IONISATION PROBABILITIES FROM A DOUBLY OCCUPIED KOHN-SHAM ORBITAL
Margin comments

The lines under comment

Two electrons in a spin singlet are described by one doubly occupied Kohn-Sham (KS) orbital φ(x,t). Let A be the bound region, B the rest of the line, and p(t) the weight of φ in A. The KS determinant then gives

S₀ = p², S₁ = 2p(1 − p), S₂ = (1 − p)²

for no, one and two electrons in B. Hence S₁ ≤ 1/2 and S₁² = 4S₀S₂. The interacting two-electron wavefunction is not bound by either relation.

1. On “two electrons in a spin singlet”: the premises

Atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1. The atom has nuclear charge Z and softening length a. Its Hamiltonian in a field F(t) that pushes electrons towards positive x is

H(t) = h(x₁,t) + h(x₂,t) + 1/√((x₁ − x₂)² + a²),
h(x,t) = −½ ∂²/∂x² − Z/√(x² + a²) − F(t)x.

H contains no spin operator and is symmetric under exchange of x₁ and x₂. A singlet therefore remains a singlet, and its spatial part Ψ(x₁,x₂,t) remains symmetric. H is Hermitian, so the normalisation ∫∫|Ψ|² dx₁dx₂ = 1 is kept.

The density is n(x,t) = 2∫|Ψ(x,x₂,t)|² dx₂, with integral 2. The KS premise is that a local one-body potential exists in which two non-interacting electrons, both in φ, have this same density. Then

n(x,t) = 2|φ(x,t)|², ∫|φ|² dx = 1.

Below, P₀, P₁, P₂ belong to the interacting Ψ, and S₀, S₁, S₂ to the KS determinant.

2. On “bound region”: what counts as ionised

A is a fixed part of the line and B its complement. An electron counts as ionised at time t if it is found in B at that time. This is a convention: the probabilities depend on where the border is put, and so does p. The relations among them hold for every choice of A, because no step below uses its shape.

With this convention,

P₀ = ∫_A∫_A |Ψ|² dx₁dx₂,
P₁ = ∫_A∫_B |Ψ|² dx₁dx₂ + ∫_B∫_A |Ψ|² dx₁dx₂,
P₂ = ∫_B∫_B |Ψ|² dx₁dx₂.

The four domains cover the plane once, so P₀ + P₁ + P₂ = 1.

3. On “the weight of φ in A”: a square, and a density

The weight is the integral of the squared modulus,

p(t) = ∫_A |φ(x,t)|² dx.

The norm in the sense of a vector length is √p. Were that length put in place of p, S₀ would come out as p instead of p².

Since |φ|² = n/2, it follows that

p = ½ ∫_A n(x,t) dx.

So p is half the mean number of electrons in A. The phase of φ does not enter. When the KS potential reproduces the interacting density, p is also the probability that a given electron of the interacting system is in A. Write q = 1 − p for the weight in B.

4. On “the KS determinant gives”: where the product comes from

The determinant is built from the spin orbitals φα and φβ:

D = [φ(x₁)α(1) φ(x₂)β(2) − φ(x₁)β(1) φ(x₂)α(2)]/√2
 = φ(x₁)φ(x₂) · [α(1)β(2) − β(1)α(2)]/√2.

The spin factor has norm 1. Summing |D|² over spins leaves |φ(x₁)|²|φ(x₂)|². Antisymmetry is carried by the spins, and the positions are statistically independent.

Each double integral now splits into two single ones:

S₀ = (∫_A|φ|²)(∫_A|φ|²) = p²,
S₁ = (∫_A|φ|²)(∫_B|φ|²) + (∫_B|φ|²)(∫_A|φ|²) = 2pq,
S₂ = (∫_B|φ|²)(∫_B|φ|²) = q².

The factor 2 in S₁ counts the two ways to choose which electron has left. The sum is (p + q)² = 1.

5. On “hence S₁ ≤ 1/2”

Completing the square gives

S₁ = 2p(1 − p) = ½ − 2(p − ½)².

The square is not negative, so S₁ ≤ 1/2, with equality at p = 1/2. At that point the mean number of electrons in B is 2q = 1, and the determinant assigns the probabilities 1/4, 1/2, 1/4.

In time,

dS₁/dt = 2(1 − 2p) dp/dt.

Suppose p falls steadily from 1 to 0. Then S₁ rises while p > 1/2, reaches 1/2 when one electron has left on average, and falls afterwards. The determinant has no stage at which one electron is out with certainty and the other is in.

The same limit appears if one tries to fit p to a prescribed single-ionisation probability s. The equation 2p(1 − p) = s has the roots

p = ½[1 ± √(1 − 2s)],

which are complex for s > 1/2.

6. On “S₁² = 4S₀S₂”: one curve in a triangle

Direct substitution gives (2pq)² = 4p²q². All three probabilities depend on one number, so the triple moves on a curve. Since √S₀ = p and √S₂ = q, the curve can also be written

√S₀ + √S₂ = 1.

The converse holds as well. Take any non-negative triple with sum 1 and S₁² = 4S₀S₂. Then S₁ = 2√S₀√S₂, and the sum rule becomes (√S₀ + √S₂)² = 1. Setting p = √S₀ gives √S₂ = 1 − p and S₁ = 2p(1 − p). The constraint therefore characterises the product form of the probabilities completely.

7. On “the interacting wavefunction is not bound”: the missing term

Define

c = P₀ − p².

This is the covariance of the two statements “electron 1 is in A” and “electron 2 is in A”. Each has probability p, and their joint probability is P₀.

The remaining probabilities follow from the density. Electron 1 is in A either together with electron 2 or without it. By the symmetry of Ψ, the second case has probability P₁/2. Hence

p = P₀ + P₁/2,

and so

P₁ = 2(p − P₀) = 2(p − p² − c) = 2pq − 2c.

The sum rule gives

P₂ = 1 − P₀ − P₁ = 1 − p² − c − 2pq + 2c = q² + c.

Collected:

P₀ = p² + c, P₁ = 2pq − 2c, P₂ = q² + c.

The determinant has the same p and lacks c. Its errors Sₙ − Pₙ are −c, +2c and −c. They cancel in the sum, and they cancel in the mean number of ionised electrons:

P₁ + 2P₂ = 2pq + 2q² = 2q = S₁ + 2S₂.

A correct mean number is therefore no test of the separate probabilities.

8. On the size of the violation

Insert the three expressions into the constraint:

P₁² − 4P₀P₂ = 4(pq − c)² − 4(p² + c)(q² + c)
 = 4[p²q² − 2pqc + c² − p²q² − c(p² + q²) − c²]
 = −4c(p² + 2pq + q²)
 = −4c.

The last step uses p + q = 1. The constraint thus holds if and only if c = 0. If c < 0, finding one electron outside makes it more likely that the other is inside. Then P₁ exceeds S₁, and P₂ is smaller than S₂. If c > 0, the electrons favour the same region and both inequalities are reversed.

9. On how far P₁ can go

None of the three probabilities may be negative. From P₀ and P₂ follow c ≥ −p² and c ≥ −q²; from P₁ follows c ≤ pq. Hence

−min(p²,q²) ≤ c ≤ pq.

At the lower end,

P₁ = 2pq + 2 min(p²,q²) = 2 min(p,q) · [max(p,q) + min(p,q)] = 2 min(p,q).

For p = 1/2 this upper bound on P₁ is 1, twice the value from the determinant.

The bound is reached. Let f be a normalised function that vanishes outside A, and g one that vanishes outside B. For any non-negative P₀, P₁, P₂ with sum 1, the function

Ψ = √P₀ f(x₁)f(x₂) + √(P₁/2) [f(x₁)g(x₂) + g(x₁)f(x₂)] + √P₂ g(x₁)g(x₂)

is symmetric and normalised, and it has these three ionisation probabilities. Singlet states thus fill the whole triangle of admissible triples, whereas the determinant stays on the curve of comment 6. With P₁ = 1 the state has one electron inside and one outside with certainty, and p = 1/2.

10. On “but the density is right”

The density of the state in comment 9 follows by integrating over x₂. Since f and g do not overlap,

n(x) = 2p|f(x)|² + 2q|g(x)|², p = P₀ + P₁/2.

Different triples with equal p have the same density at every point. The density at one instant therefore does not determine the ionisation probabilities.

This does not contradict the Runge-Gross theorem. That theorem concerns the history of the density from a fixed initial state, for potentials with a Taylor series about the initial time and with vanishing surface terms. Under these conditions the history determines the potential up to a function of time, hence Ψ up to a phase, hence P₀, P₁ and P₂. The probabilities are functionals of that history and of the initial state. The formulas p², 2pq and q² replace these functionals by functions of the instantaneous p.

What they omit can be written with the pair density n₂(x₁,x₂) = 2|Ψ(x₁,x₂)|²:

c = ½ ∫_A∫_A [n₂(x₁,x₂) − ½ n(x₁)n(x₂)] dx₁dx₂.

Indeed, the first term integrates to P₀ and the second to p².

11. On two errors that should be kept apart

Suppose an approximate KS potential yields a weight r instead of p. The single-ionisation probability read from its determinant is 2r(1 − r), and

P₁ − 2r(1 − r) = −2c + 2(p − r)(1 − p − r).

The second term comes from the density and vanishes for r = p. The first comes from reading the determinant as if it were the interacting wavefunction. A potential that reproduces the density removes the second term and leaves the first.

12. On fluctuations

Let N be the number of electrons in A, with values 2, 1, 0 and probabilities P₀, P₁, P₂. Its mean is 2p and its mean square is 4P₀ + P₁. Therefore

Var N = 4(p² + c) + 2pq − 2c − 4p² = 2pq + 2c.

The determinant gives 2pq, the variance of two independent draws. Counting fluctuations thus contain the same missing term c. At p = 1/2 the lower limit c = −1/4 gives Var N = 0, as it must when one electron is inside with certainty.

13. On when c stays zero

Remove the electron repulsion and start from Ψ = φ(x₁)φ(x₂). If i∂φ/∂t = hφ, the product rule gives

i∂Ψ/∂t = [h(x₁,t) + h(x₂,t)]Ψ.

The product remains a solution, and c = 0 at all times for every A. A non-zero c in the dynamics of comment 1 therefore requires the repulsion or an initial state that is not such a product.

14. A numerical illustration: the soft-Coulomb atom with Z = 1

The model is a grid version of the atom in comment 1. All its parameters are assumed: softening length 1 a₀, grid spacing d = 1 a₀, and 12 sites xⱼ = (j − 3)d with j = 0, …, 11 and hard walls beyond them. Region A contains the sites with x ≤ 3 a₀. The second derivative becomes a second difference, so −½∂²/∂x² has diagonal elements 1/d² and nearest-neighbour elements −1/(2d²). The results belong to this grid model.

The initial state is the lowest eigenvector of the two-electron Hamiltonian without field. Its off-diagonal elements are zero or negative, and they connect all pairs of sites. By the Perron-Frobenius theorem the lowest eigenvector is non-degenerate and can be chosen positive everywhere. Exchange commutes with the Hamiltonian, so this vector is even under exchange and belongs to a singlet.

At t = 0 a constant field of assumed strength F = 0.08 atomic units (41.1 V/nm) is switched on. It acts for an assumed time T = 12 atomic units (0.290 fs). With H constant during this time, Ψ(T) = exp(−iHT)Ψ(0), evaluated with the full electron repulsion.

The weight in A falls from p = 0.951 to p = 0.608. At time T the probabilities are:

From the interacting wavefunction:
P₀ = 0.222, P₁ = 0.772, P₂ = 0.00591

From a doubly occupied orbital with the same site densities:
S₀ = 0.370, S₁ = 0.477, S₂ = 0.153

Both rows give the same mean number of ionised electrons, 0.784. The covariance is c = P₀ − p² = −0.148, and

P₁² − 4P₀P₂ = 0.590,

which equals −4c. For the determinant this combination is zero. Here c is negative, so the determinant gives too little single ionisation and too much double ionisation, although its density is that of the interacting electrons.

Compared with the determinant of the same density, the interacting state lies nearer the origin, the corner at which single ionisation is certain. The plot shows the probability of double ionisation against that of no ionisation, with both states taken at T = 12 atomic units for F = 0.08 atomic units and the grid parameters above. Every determinant lies on the curve of comment 6, while the interacting state lies below it, inside the triangle open to singlet states.

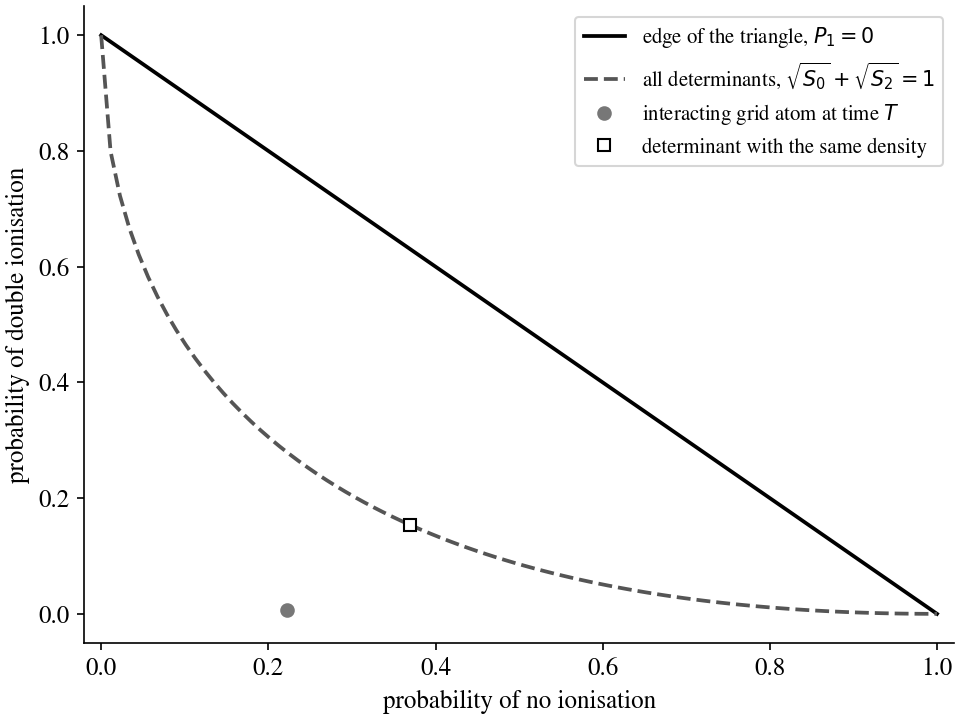

